Dear colleague,

The upset charge $Q_0=CV_0(1+\lambda\tau)$ of the linearized latch is too high for a cell that rests in its stored state. The assumption at fault is linearity. For your six-transistor cell, with $1/\lambda=$ 5 ps and a pulse time $\tau=$ 10 ps, the first correction is a reduction by 40.0 %. Because that is not small, I also bound the full reduction below.

**Where linearity enters**

Let $v$ be the differential voltage, with $v=0$ the metastable point, and let $C$ be the effective differential capacitance. The cell starts at $v(0)=-V_0$, and a positive current $i$ drives it toward the opposite state. The linear equation $\dot v=\lambda v+i/C$ gives

$$v(t)\,e^{-\lambda t}=-V_0+\frac1C\int_0^t i(t')\,e^{-\lambda t'}dt'.$$

Upset requires the right side to be positive as $t\to\infty$. For $i=(Q/\tau)e^{-t/\tau}$ the integral tends to $Q/(1+\lambda\tau)$, which yields $Q_0$.

The factor $e^{-\lambda t}$ removes the latch from the problem because its response is taken as $\lambda v$ all the way out to $-V_0$. There the linear latch pulls away from $v=0$ at the rate $\lambda V_0$. A cell at rest has no such pull, so the pulse is charged for a resistance that is absent.

**Dropping it**

I assume a symmetric cubic latch,

$$\dot v=\lambda v\left(1-\frac{v^2}{V_s^2}\right)+\frac{i}{C},$$

which has the same slope at $v=0$ and rests at $\pm V_s$. At the critical charge $Q_c$ the trajectory tends to $v=0$ as $t\to\infty$. It stays at $v<0$ throughout, since the positive current would carry it across on contact.

Define $y=e^{-t/\tau}$, $u=-v/V_s$, $p=\lambda\tau$, $s=V_0/V_s$ and $a=Q_c/[CV_s(1+p)]$. Then

$$y\frac{du}{dy}+pu=(1+p)\,a y+pu^3 .$$

Multiplying by $y^{p-1}$ and integrating from $y=0$, where $u=0$, gives

$$u(y)=ay+p\,y^{-p}\int_0^y \eta^{p-1}u(\eta)^3\,d\eta. \qquad (1)$$

The start of the pulse is $y=1$, where $u=s$. Without the cubic term $a=s$, so the ratio we want is $r=Q_c/Q_0=a/s$.

Two bounds on $u$ settle the correction. Since $u>0$, equation (1) gives $u\ge ay$. For the other bound, let $g=u/y$ and $h=y\,dg/dy$. Differentiation gives

$$y\frac{dh}{dy}=(3pu^2-1-p)\,h+\frac{2pu^3}{y}.$$

For small $y$, (1) gives $u=ay+\frac{p}{p+3}a^3y^3+\dots$, so $h$ starts positive. It cannot return to zero, because at a first zero the right side would be positive while $h$ was falling or level. Hence $u/y$ grows up to its value $s$ at $y=1$, and

$$ay\le u\le sy .$$

Putting both bounds into (1) at $y=1$ and dividing by $s$, I find

$$c\,s^2r^3\le 1-r\le c\,s^2,\qquad c=\frac{\lambda\tau}{3+\lambda\tau}.$$

As $s\to0$, $r\to1$ and the two sides merge. The first correction is therefore

$$Q_c=CV_0(1+\lambda\tau)\left[1-\frac{\lambda\tau}{3+\lambda\tau}\frac{V_0^2}{V_s^2}+O\!\left(\frac{V_0^4}{V_s^4}\right)\right].$$

It vanishes for $\lambda\tau\to0$: an instantaneous pulse leaves the latch no time to respond, linearly or otherwise.

**Your cell**

Here $\lambda\tau=$ 2.00, and a resting cell has $V_0=V_s$, so $s=1$. The expansion parameter is then not small, and the first correction needs a check. Putting the bounds on $u$ back into (1) at general $y$ gives the further bounds

$$ay+c\,a^3y^3\le u\le ay+c\,s^3y^3 .$$

A second insertion at $y=1$, with $s=1$ and $a=r$, gives

$$r+J(r,cr^3)\le1\le r+J(r,c),$$

$$J(A,B)=p\left[\frac{A^3}{p+3}+\frac{3A^2B}{p+5}+\frac{3AB^2}{p+7}+\frac{B^3}{p+9}\right].$$

Both outer expressions increase with $r$, so their roots bracket it:

| Treatment of the resting cell | $Q_c/(CV_0)$ | Reduction |
|---|---|---|
| Linear latch | 3.00 | none |
| First correction | 1.80 | 40.0 % |
| Cubic latch, lower bound | 1.97 | 34.3 % |
| Cubic latch, upper bound | 2.23 | 25.7 % |

The first correction has the right sign but overshoots: it falls below the lower bound on the critical charge. These percentages belong to the cubic model and do not depend on $C$ or $V_s$.

How does the reduction for a resting cell depend on the pulse time? The plot shows $Q_c/Q_0$ against $\tau$ for $V_0=V_s$, with $1/\lambda$ held at 5 ps. Both bounds start close to the linear result for short pulses, then fall and move apart as the pulse lengthens, while the first correction runs below them and overshoots more and more.

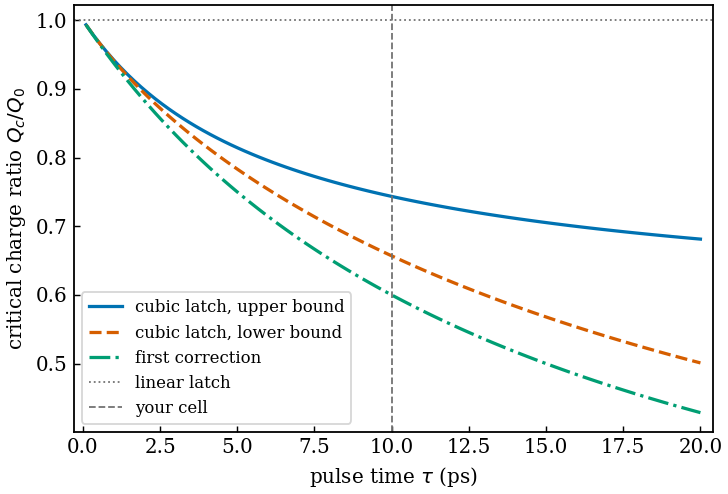

For your analysis this means that dividing a critical charge by $1+\lambda\tau$ returns $rCV_0$, not $CV_0$. In this model, the stored charge you infer that way would be too low by a fraction between the last two reductions in the table.